# Axial stress in a solder bump from constrained underfill expansion

**Question.** I have a large-pitch ball grid array with a board-level underfill. The underfill is bonded to the package above and to the board below, so on heating it can't spread sideways as far as it would if it were free. I expect it to push package and board apart and to stretch the solder bumps between them. How large is the axial stress in a bump? May I put the underfill's ordinary Young's modulus and expansion coefficient into a two-spring model, or does the sideways constraint change them?

---

**Answer.** The constraint changes both. With the premises below, the two-spring model holds if the underfill enters with an axial modulus $M$ and an axial free expansion coefficient $\alpha_u'$:

$$M=\frac{E_u(1-\nu)}{(1+\nu)(1-2\nu)},\qquad \alpha_u'=\alpha_u+\frac{2\nu}{1-\nu}(\alpha_u-\alpha_L),$$

$$\sigma_s=\frac{(1-f)\,M\,E_s\,(\alpha_u'-\alpha_s)\,\Delta T}{f E_s+(1-f)M}.$$

Here $E_u$, $\nu$ and $\alpha_u$ are Young's modulus, Poisson's ratio and the linear expansion coefficient of the underfill. $E_s$ and $\alpha_s$ are Young's modulus and the expansion coefficient of the solder, $\alpha_L$ is the lateral expansion coefficient imposed by package and board, and $f$ is the area fraction of the bumps.

## Premises and conventions

The $z$ axis runs from board to package, and $x$ and $y$ lie in the plane of the board. Tensile stress and elongation are positive. Strains are small and are measured from the state at a reference temperature, where all stresses vanish. $\Delta T$ is the uniform temperature change from that state, positive on heating.

1. **Geometry.** The array repeats in square cells of area $A$. Each cell holds one bump at its centre, modelled as a straight circular column of cross-section $fA$ with $0<f<1$. Underfill occupies the remaining area $(1-f)A$. Both materials fill the full height $h$ between the faces and stay bonded to them.
2. **Faces.** The faces of package and board stay flat and parallel. Each material has a uniform axial strain.
3. **Lateral strain.** Throughout the underfill, $\varepsilon_x=\varepsilon_y=\alpha_L\Delta T$. The faces are thus rigid against bending, while their in-plane expansion is prescribed by one common coefficient.
4. **Underfill.** It is isotropic and linearly elastic, with $0\le\nu<1/2$.
5. **Bump.** It is linearly elastic and uniaxially loaded, so its lateral stresses are zero.
6. **Load.** No external axial force acts on a cell.

The elastic constants and expansion coefficients are constant over the temperature interval.

Premises 3 and 5 treat the two materials as parallel columns. They do not enforce continuity of lateral stress or displacement at the side wall of the bump. A later section derives how a lateral stress on the bump would alter the result.

## Step 1: lateral stress in the underfill

For an isotropic elastic solid, the total strain is the sum of the elastic strain from Hooke's law and the thermal strain. In the underfill this gives

$$\varepsilon_x=\frac{\sigma_x-\nu(\sigma_y+\sigma_z)}{E_u}+\alpha_u\Delta T, \tag{1}$$

$$\varepsilon_y=\frac{\sigma_y-\nu(\sigma_x+\sigma_z)}{E_u}+\alpha_u\Delta T, \tag{2}$$

$$\varepsilon_z=\frac{\sigma_z-\nu(\sigma_x+\sigma_y)}{E_u}+\alpha_u\Delta T. \tag{3}$$

Subtracting (2) from (1) yields

$$\varepsilon_x-\varepsilon_y=\frac{1+\nu}{E_u}(\sigma_x-\sigma_y).$$

The left side is zero by premise 3, and $1+\nu$ is positive. Hence the two lateral stresses are equal. Call their common value $q$, and write $\sigma_u$ for the axial stress $\sigma_z$ of the underfill. Equation (1) becomes

$$\alpha_L\Delta T=\frac{(1-\nu)q-\nu\sigma_u}{E_u}+\alpha_u\Delta T.$$

Solving for $q$ gives

$$q=\frac{E_u(\alpha_L-\alpha_u)\Delta T+\nu\sigma_u}{1-\nu}. \tag{4}$$

The first term is the stress from the blocked lateral expansion. The second is the lateral response to the axial stress.

## Step 2: axial law of the constrained underfill

Let $\varepsilon$ denote the axial strain. With $\sigma_x=\sigma_y=q$, equation (3) reads

$$\varepsilon=\frac{\sigma_u-2\nu q}{E_u}+\alpha_u\Delta T.$$

Insert (4) and collect the terms in $\sigma_u$ and in $\Delta T$:

$$\varepsilon=\frac{\sigma_u}{E_u}\left(1-\frac{2\nu^2}{1-\nu}\right)+\left[\alpha_u+\frac{2\nu}{1-\nu}(\alpha_u-\alpha_L)\right]\Delta T. \tag{5}$$

The first bracket can be factored:

$$1-\frac{2\nu^2}{1-\nu}=\frac{1-\nu-2\nu^2}{1-\nu}=\frac{(1+\nu)(1-2\nu)}{1-\nu}.$$

The factor multiplying $\sigma_u$ in (5) is therefore $1/M$, with the $M$ stated at the top. The second bracket is $\alpha_u'$. Solved for the stress, the axial law is

$$\sigma_u=M(\varepsilon-\alpha_u'\Delta T). \tag{6}$$

Setting $\sigma_u=0$ shows what $\alpha_u'$ means: it is the axial expansion per kelvin of an underfill layer that is held laterally but free axially. If $\alpha_u>\alpha_L$ and $\nu>0$, it exceeds $\alpha_u$, because the lateral compression on heating adds an axial Poisson elongation.

## Step 3: axial law of the bump

By premise 5 the lateral stresses in the bump vanish. Hooke's law with thermal strain then reduces to

$$\varepsilon_s=\frac{\sigma_s}{E_s}+\alpha_s\Delta T,$$

where $\varepsilon_s$ is the axial strain of the bump.

Both columns start with height $h$, stay bonded to the faces, and end at the same height because the faces remain flat and parallel. Hence $\varepsilon_s=\varepsilon$, and

$$\sigma_s=E_s(\varepsilon-\alpha_s\Delta T). \tag{7}$$

## Step 4: force balance

Cut the cell by a plane at constant $z$. The bump transmits the axial force $fA\sigma_s$, and the underfill transmits $(1-f)A\sigma_u$. By premise 6 their sum is zero, and division by $A$ gives

$$f\sigma_s+(1-f)\sigma_u=0. \tag{8}$$

The bump is centred and the stresses are uniform, so both forces act through the centre of the cell. They leave no moment that would tilt the faces.

Insert (6) and (7) into (8):

$$fE_s(\varepsilon-\alpha_s\Delta T)+(1-f)M(\varepsilon-\alpha_u'\Delta T)=0.$$

With the abbreviation $D=fE_s+(1-f)M$, the common strain is

$$\varepsilon=\frac{fE_s\alpha_s+(1-f)M\alpha_u'}{D}\,\Delta T. \tag{9}$$

This is a mean of the two free axial expansions, weighted by the axial stiffnesses.

## Step 5: stress in the bump

Subtract the free expansion of the solder from (9):

$$\varepsilon-\alpha_s\Delta T=\frac{fE_s\alpha_s+(1-f)M\alpha_u'-fE_s\alpha_s-(1-f)M\alpha_s}{D}\,\Delta T.$$

The terms with $fE_s\alpha_s$ cancel, which leaves

$$\varepsilon-\alpha_s\Delta T=\frac{(1-f)M(\alpha_u'-\alpha_s)}{D}\,\Delta T.$$

Multiplication by $E_s$, according to (7), gives the result:

$$\boxed{\;\sigma_s=\frac{(1-f)\,M\,E_s\,(\alpha_u'-\alpha_s)\,\Delta T}{fE_s+(1-f)M}\;} \tag{10}$$

All factors other than $(\alpha_u'-\alpha_s)$ and $\Delta T$ are positive. On heating, the bump is in tension if $\alpha_u'>\alpha_s$ and in compression if $\alpha_u'<\alpha_s$. On cooling from the stress-free state, both signs reverse. The underfill carries the balancing stress $\sigma_u=-f\sigma_s/(1-f)$.

## A second route: minimum energy

The same result follows from the elastic energy, without solving for the lateral stress first. The Lamé constants of the underfill are

$$\lambda=\frac{E_u\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E_u}{2(1+\nu)}.$$

Its elastic strains are $e_L=(\alpha_L-\alpha_u)\Delta T$ in each lateral direction and $e_z=\varepsilon-\alpha_u\Delta T$ axially. Per unit volume of the cell, the elastic energy of both columns is

$$U(\varepsilon)=\frac{f}{2}E_s(\varepsilon-\alpha_s\Delta T)^2+(1-f)\left[\frac{\lambda}{2}(2e_L+e_z)^2+\mu(2e_L^2+e_z^2)\right]. \tag{11}$$

At fixed temperature and fixed lateral strain, with no external axial load, equilibrium requires $dU/d\varepsilon=0$. The derivative of the square bracket is

$$2\lambda e_L+(\lambda+2\mu)e_z .$$

From the Lamé constants, $\lambda+2\mu=M$ and $\lambda/M=\nu/(1-\nu)$. The derivative therefore equals

$$M\left[\varepsilon-\alpha_u\Delta T-\frac{2\nu}{1-\nu}(\alpha_u-\alpha_L)\Delta T\right]=M(\varepsilon-\alpha_u'\Delta T).$$

This is the axial stress (6), and $dU/d\varepsilon=0$ is the force balance (8). The second derivative of $U$ is $D>0$, so the stationary point is a minimum.

## What the formula says

**Two compliances.** Dividing numerator and denominator of (10) by $(1-f)ME_s$ gives

$$\sigma_s=\frac{(\alpha_u'-\alpha_s)\Delta T}{\dfrac{1}{E_s}+\dfrac{f}{(1-f)M}}. \tag{12}$$

The numerator is the mismatch of free axial strains. The denominator adds the compliance of the solder to that of the underfill, the latter scaled by the area ratio.

**Area fraction.** Differentiating (10) with respect to $f$ at fixed material constants gives

$$\frac{\partial\sigma_s}{\partial f}=-\frac{E_s^2M(\alpha_u'-\alpha_s)\Delta T}{D^2}.$$

The derivative has the opposite sign to $\sigma_s$, so the magnitude of the stress falls as $f$ rises. For a fixed bump diameter, a larger pitch lowers $f$ and raises the stress. As $f\to0$, the stress tends to $E_s(\alpha_u'-\alpha_s)\Delta T$: the underfill then imposes its own free axial strain on the bump.

**Threshold for tension.** Multiplying $\alpha_u'>\alpha_s$ by $1-\nu$ and collecting terms gives

$$\alpha_u>\frac{2\nu\,\alpha_L+(1-\nu)\,\alpha_s}{1+\nu}. \tag{13}$$

The weights on the right are nonnegative and add to one, so the threshold is a weighted mean of $\alpha_L$ and $\alpha_s$. Matching the underfill to the solder, $\alpha_u=\alpha_s$, therefore does not remove the axial stress if $\nu>0$ and $\alpha_L\ne\alpha_s$. It leaves the mismatch

$$\alpha_u'-\alpha_s=\frac{2\nu}{1-\nu}(\alpha_s-\alpha_L).$$

The axial stress vanishes when (13) holds as an equality.

**Nearly incompressible underfill.** Let $\nu\to1/2$ at fixed $E_u$ and fixed $f<1$. Then $M\to\infty$ and $\alpha_u'\to3\alpha_u-2\alpha_L$, so

$$\sigma_s\to E_s(3\alpha_u-2\alpha_L-\alpha_s)\Delta T.$$

The stress stays finite although $M$ diverges, because the solder's own compliance remains in (12). The limiting axial strain $(3\alpha_u-2\alpha_L)\Delta T$ is the one that gives the underfill its free thermal volume change $3\alpha_u\Delta T$ when the two lateral strains are $\alpha_L\Delta T$.

## Why the ordinary constants don't fit

Suppose that the underfill could move freely sideways, so that $q=0$ replaces premise 3. Equation (3) would then give $\sigma_u=E_u(\varepsilon-\alpha_u\Delta T)$. Steps 3 to 5 would run as before with $M$ replaced by $E_u$ and $\alpha_u'$ by $\alpha_u$:

$$\sigma_s^{\text{free}}=\frac{(1-f)E_uE_s(\alpha_u-\alpha_s)\Delta T}{fE_s+(1-f)E_u}. \tag{14}$$

This is the two-spring model with ordinary constants. The constraint raises the modulus by

$$M-E_u=\frac{2\nu^2E_u}{(1+\nu)(1-2\nu)},$$

which is positive for $0<\nu<1/2$. If $\alpha_u$ also exceeds both $\alpha_L$ and $\alpha_s$, then $\alpha_u'-\alpha_s>\alpha_u-\alpha_s>0$. By (12), a larger $M$ and a larger mismatch both increase the stress on heating. Under these conditions (14) underestimates the tension given by (10).

## What a lateral stress on the bump would do

Now relax premise 5: let the side wall of the bump bear a uniform normal stress $q_s$, so that both lateral stresses in the bump equal $q_s$. With $\nu_s$ the Poisson's ratio of the solder, Hooke's law replaces (7) by

$$\sigma_s=E_s(\varepsilon-\alpha_s\Delta T)+2\nu_sq_s.$$

The underfill law (6) and the force balance (8) are kept. Solving (8) for the strain now gives

$$\varepsilon=\frac{[fE_s\alpha_s+(1-f)M\alpha_u']\Delta T-2f\nu_sq_s}{D}.$$

Relative to (10), the bump stress changes by

$$\delta\sigma_s=2\nu_sq_s-\frac{2f\nu_sq_sE_s}{D}=\frac{2\nu_s(1-f)M}{D}\,q_s. \tag{15}$$

For $\nu_s>0$, lateral compression, $q_s<0$, lowers the axial tension. Equation (15) gives the size of this change once a value of $q_s$ is chosen.

## Numerical illustration: a large-pitch array

Take a model ball grid array with a square pitch of 1.0 mm, bump columns of diameter 0.5 mm and a gap of 0.4 mm between package and board. It is heated by 20 K from its stress-free state. The material parameters are assumed values for a model system:

- underfill: $E_u$ = 3 GPa, $\nu$ = 0.35, $\alpha_u$ = 6.0 × 10⁻⁵ per kelvin;
- solder: $E_s$ = 40 GPa, $\nu_s$ = 0.35, $\alpha_s$ = 2.2 × 10⁻⁵ per kelvin;
- package and board: $\alpha_L$ = 1.6 × 10⁻⁵ per kelvin.

**Area fraction.** A circle of diameter $d$ in a square cell of side $p$ gives $f=\pi d^2/(4p^2)$ = 0.196.

**Constrained underfill.** The axial modulus is $M$ = 4.81 GPa. The axial free expansion coefficient is $\alpha_u'$ = 1.07 × 10⁻⁴ per kelvin, and the mismatch strain $(\alpha_u'-\alpha_s)\Delta T$ is 0.00171.

**Stress.** The two stiffness terms are $fE_s$ = 7.85 GPa and $(1-f)M$ = 3.87 GPa. Equation (10) then gives

$\sigma_s$ = **22.5 MPa**, tensile.

Multiplied by the cross-section of the column, this is an axial force of 4.43 N per bump. By (9), the gap grows by $h\varepsilon$ = 0.401 µm. The underfill carries the balancing axial stress of −5.51 MPa.

**Effect of the constraint.** Equation (14), with the ordinary constants, gives 7.14 MPa. The constrained result is larger by a factor of 3.16.

The constrained stress starts at the ordinary two-spring value for $\nu=0$ and climbs more and more steeply towards the incompressible limit of 101 MPa. Plotted is (10) against the Poisson's ratio of the underfill, with (14) and that limit as horizontal lines; the area fraction $f$ = 0.196, the heating by 20 K and all other material parameters are held at the values above.

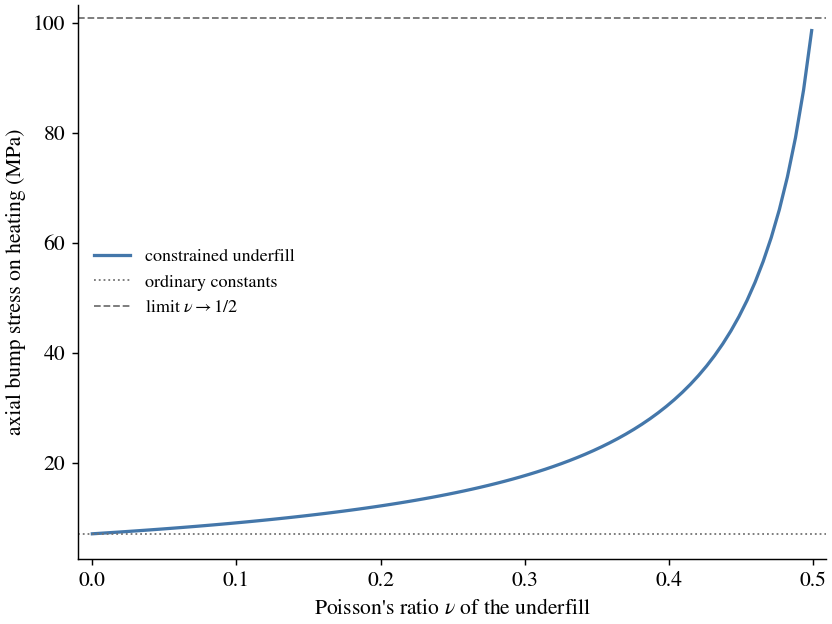

**Effect of lateral stress.** Equation (4) gives a lateral underfill stress of −7.03 MPa. If the side wall of the bump bore this same stress, (15) would change the axial bump stress by −1.62 MPa, to 20.9 MPa. In this model the bump therefore remains in tension with that lateral load included.